FREE PHONON PROPAGATOR IN IMAGINARY AND REAL FREQUENCY

Lecturer: Take one harmonic phonon branch with

H = Σ_q Ω_q (b†_q b_q + 1/2), [b_q, b†_q'] = δ_qq', Ω_−q = Ω_q > 0.

I write Ω for Ω_q. It is an energy, and so are the frequencies ν and ω. The times τ and t are inverse energies, so a time in seconds is ħ times t. Averages ⟨…⟩ are thermal, with weight exp(−βH) and β = 1/(k_B T), which gives ⟨b†_q b_q⟩ = n = 1/(exp(βΩ) − 1). The phonon field is A_q = b_q + b†_−q, and its propagator is

D0(q,τ) = −⟨T_τ A_q(τ) A_−q(0)⟩, A_q(τ) = exp(τH) A_q exp(−τH).

T_τ puts the operator with the larger τ on the left, without a sign change.

Student: Why pair A_q with A_−q? I would have used A_q twice.

Lecturer: Each term of A_q lowers the crystal momentum of the phonons by q. Two factors A_q lower it by 2q, so their thermal average vanishes unless 2q is a reciprocal lattice vector. The factor A_−q = A†_q restores the momentum.

PROBLEM 1. Find D0(q,τ) for 0 < τ < β.

SOLUTION

Lecturer: From [H, b_q] = −Ω b_q follows b_q(τ) = b_q exp(−Ωτ). In the same way b†_−q(τ) = b†_−q exp(Ωτ). Now multiply by A_−q = b_−q + b†_q.

Student: That gives four products.

Lecturer: Two of them, b_q b_−q and b†_−q b†_q, change the phonon number by two and average to zero. The other two give ⟨b_q b†_q⟩ = n + 1 and ⟨b†_−q b_−q⟩ = n. Hence

D0(q,τ) = −[(n + 1) exp(−Ωτ) + n exp(Ωτ)], 0 < τ < β.

Student: I don't trust the growing exponential. At low temperature β is large, and exp(Ωτ) can become enormous.

Lecturer: Look at its coefficient. The Bose function obeys n exp(βΩ) = n + 1, so

n exp(Ωτ) = (n + 1) exp(−Ω(β − τ)).

The second term is the first one reflected about τ = β/2, and it stays below n + 1 on the whole interval.

PROBLEM 2. Show that D0 has period β, and find the frequencies of its Fourier series.

SOLUTION

Student: The formula holds for positive τ. For negative τ you have told me nothing.

Lecturer: For −β < τ < 0 the ordering reverses the factors, and

D0(q,τ) = −⟨A_−q(0) A_q(τ)⟩ = −[(n + 1) exp(Ωτ) + n exp(−Ωτ)].

This is the earlier formula with |τ| in place of τ. So D0 is even in τ.

Student: Even is not periodic.

Lecturer: The reflection from Problem 1 supplies the rest. Inserting n, we can write for 0 < τ < β

D0(q,τ) = −cosh(Ω(β/2 − τ)) / sinh(βΩ/2),

which is unchanged under τ → β − τ. For 0 < τ < β, evenness gives D0(τ − β) = D0(β − τ), and the reflection turns this into D0(τ). That is periodicity with period β, so

D0(q,τ) = (1/β) Σ_m exp(−iν_m τ) D0(q,iν_m), ν_m = 2πm/β, m any integer,

D0(q,iν_m) = ∫ from 0 to β of dτ exp(iν_m τ) D0(q,τ).

PROBLEM 3. Evaluate D0(q,iν_m), and check the result by summing over m.

SOLUTION

Lecturer: Integrate the two exponentials separately. With exp(iν_m β) = 1,

first term: −(n + 1)(exp(−βΩ) − 1)/(iν_m − Ω) = 1/(iν_m − Ω),
second term: −n (exp(βΩ) − 1)/(iν_m + Ω) = −1/(iν_m + Ω).

Student: So the occupation number cancels in both. That looks suspicious for a thermal function.

Lecturer: It cancels because (n + 1)(1 − exp(−βΩ)) = 1 and n (exp(βΩ) − 1) = 1. Temperature remains in the spacing of the points ν_m. Adding the terms,

D0(q,iν_m) = 1/(iν_m − Ω) − 1/(iν_m + Ω) = −2Ω/(ν_m² + Ω²).

Student: A lost factor of 2 would leave the shape of that function intact. How would I notice?

Lecturer: Set τ = 0 in the Fourier series. The periodic D0 is continuous there, with the value −(2n + 1). The partial-fraction series of the hyperbolic cotangent gives

(1/β) Σ_m [−2Ω/(ν_m² + Ω²)] = −coth(βΩ/2) = −(2n + 1).

The two sides agree, and half the numerator would give half the answer.

PROBLEM 4. Find the retarded propagator at real frequency.

SOLUTION

Student: Replace iν_m by ω + i0 and we are done.

Lecturer: In which expression? Before we set exp(iν_m β) = 1, the integral contained that factor, and replacing iν_m there would leave exp(βω) in the answer.

Student: Then the replacement is ambiguous, and I want a derivation that avoids it.

Lecturer: Start from the definition in real time, with A_q(t) = exp(iHt) A_q exp(−iHt):

D0R(q,t) = −iθ(t) ⟨[A_q(t), A_−q(0)]⟩.

Here A_q(t) = b_q exp(−iΩt) + b†_−q exp(iΩt). The commutators are [b_q, b†_q] = 1 and [b†_−q, b_−q] = −1, so

[A_q(t), A_−q(0)] = exp(−iΩt) − exp(iΩt) = −2i sin(Ωt),
D0R(q,t) = −2θ(t) sin(Ωt).

The Fourier integral converges when ω carries a small positive imaginary part η:

D0R(q,ω) = ∫ from 0 to ∞ of dt exp(i(ω + iη)t) (−2 sin Ωt) = 2Ω/((ω + iη)² − Ω²), η → 0+.

Student: And how does this connect to the imaginary axis?

Lecturer: Define F(z) = 2Ω/(z² − Ω²). At z = iν_m it gives the result of Problem 3, and at z = ω + i0 it gives the retarded function. So your replacement is right when it is made in the form without exp(iν_m β).

Student: The retarded function contains no temperature at all.

Lecturer: The commutator is a number, so its thermal average is that same number. For a harmonic mode of fixed Ω, D0R is independent of temperature.

PROBLEM 5. Find the spectral function B(ω) = −(1/π) Im D0R(q,ω), and explain its sign.

SOLUTION

Lecturer: Split F into partial fractions and keep η finite:

B(ω) = (1/π) [η/((ω − Ω)² + η²) − η/((ω + Ω)² + η²)].

Each Lorentzian has unit area and narrows to a delta function as η → 0+. Therefore

B(ω) = δ(ω − Ω) − δ(ω + Ω), B(−ω) = −B(ω).

Student: A negative spectral weight cannot be a probability. Is the sign of the second peak wrong?

Lecturer: The sign is forced. The total weight of B equals the equal-time commutator [A_q, A_−q] = 1 − 1 = 0, so the two peaks must cancel. The non-negative quantity is the spectrum of the correlation function ⟨A_q(t) A_−q(0)⟩ = (n + 1) exp(−iΩt) + n exp(iΩt), namely

S(ω) = (n + 1) δ(ω − Ω) + n δ(ω + Ω).

Student: How does that follow from B, if B knows nothing about temperature?

Lecturer: Multiply B by 1 + n_B(ω), where n_B(ω) = 1/(exp(βω) − 1). At ω = Ω the factor is n + 1. At ω = −Ω it is −n, which turns the negative peak into a positive one of weight n. So S(ω) = [1 + n_B(ω)] B(ω).

Student: Can I get the propagator back from B?

Lecturer: Yes. Integrating B(ω')/(z − ω') over ω' gives 1/(z − Ω) − 1/(z + Ω) = F(z), for z away from the two poles.

PROBLEM 6. Apply the results to an LO phonon of GaAs at 77 K. Find n, the propagator at selected imaginary and real frequencies, and the share of the m = 0 term in the sum of Problem 3.

SOLUTION

Lecturer: The compiled LO frequency is 293 cm⁻¹ (Han 2011, temperature not stated). We assume that it holds at 77 K and treat the mode as harmonic and undamped. Multiplying the wavenumber by hc gives

Ω = 36.3 meV, k_B T = 6.64 meV, βΩ = 5.47, n = 0.00421.

In imaginary time, D0 is dimensionless:

τ → 0+: D0 = −(2n + 1) = −1.008
τ = β/2: D0 = −1/sinh(βΩ/2) = −0.130

Student: With n below one percent, I would drop temperature and keep the static term m = 0.

Lecturer: Those are two separate approximations. Test the second one. The first nonzero frequency is ν_1 = 2πk_B T = 41.7 meV, which is larger than Ω. The propagator values are

m = 0: D0(iν_0) = −2/Ω = −0.0551 meV⁻¹
m = ±1: D0(iν_±1) = −2Ω/(ν_1² + Ω²) = −0.0238 meV⁻¹

Multiply each by k_B T and divide by −(2n + 1). The m = 0 term supplies 36.2 percent of the sum, and the two terms m = ±1 together supply 31.3 percent. The rest comes from |m| ≥ 2.

How warm must the crystal be before the static term supplies half of the sum? The plot shows the shares of m = 0, of m = ±1 together and of |m| ≥ 2 against temperature, with the LO wavenumber held at 293 cm⁻¹. The m = 0 share rises with temperature and reaches one half at 110 K, above the marked 77 K.

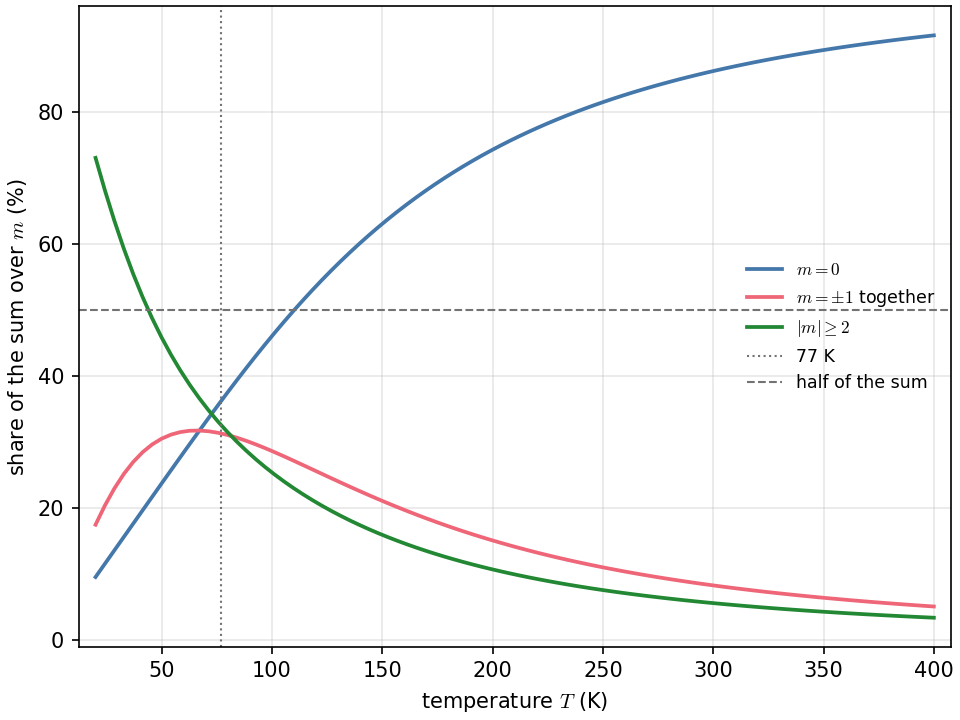

Student: So a small n does not justify keeping the static term alone.

Lecturer: Right, since more than half of the sum lies outside it. Now go to real frequency, away from the poles, where η can be set to zero:

ω = Ω/2: D0R = −8/(3Ω) = −0.0734 meV⁻¹
ω = 2Ω: D0R = 2/(3Ω) = 0.0184 meV⁻¹

Student: The sign flips between them, while on the imaginary axis every value was negative.

Lecturer: The denominator ω² − Ω² changes sign at ω = Ω, whereas −(ν_m² + Ω²) is negative for every m. The spectral function of this mode therefore has weight +1 at 36.3 meV and weight −1 at the opposite energy.

Student: And where would I see the 77 K?

Lecturer: In S(ω). Its peak at +Ω has weight n + 1 = 1.004, its peak at −Ω has weight n = 0.00421, and their ratio n/(n + 1) is exp(−βΩ) = 0.00419.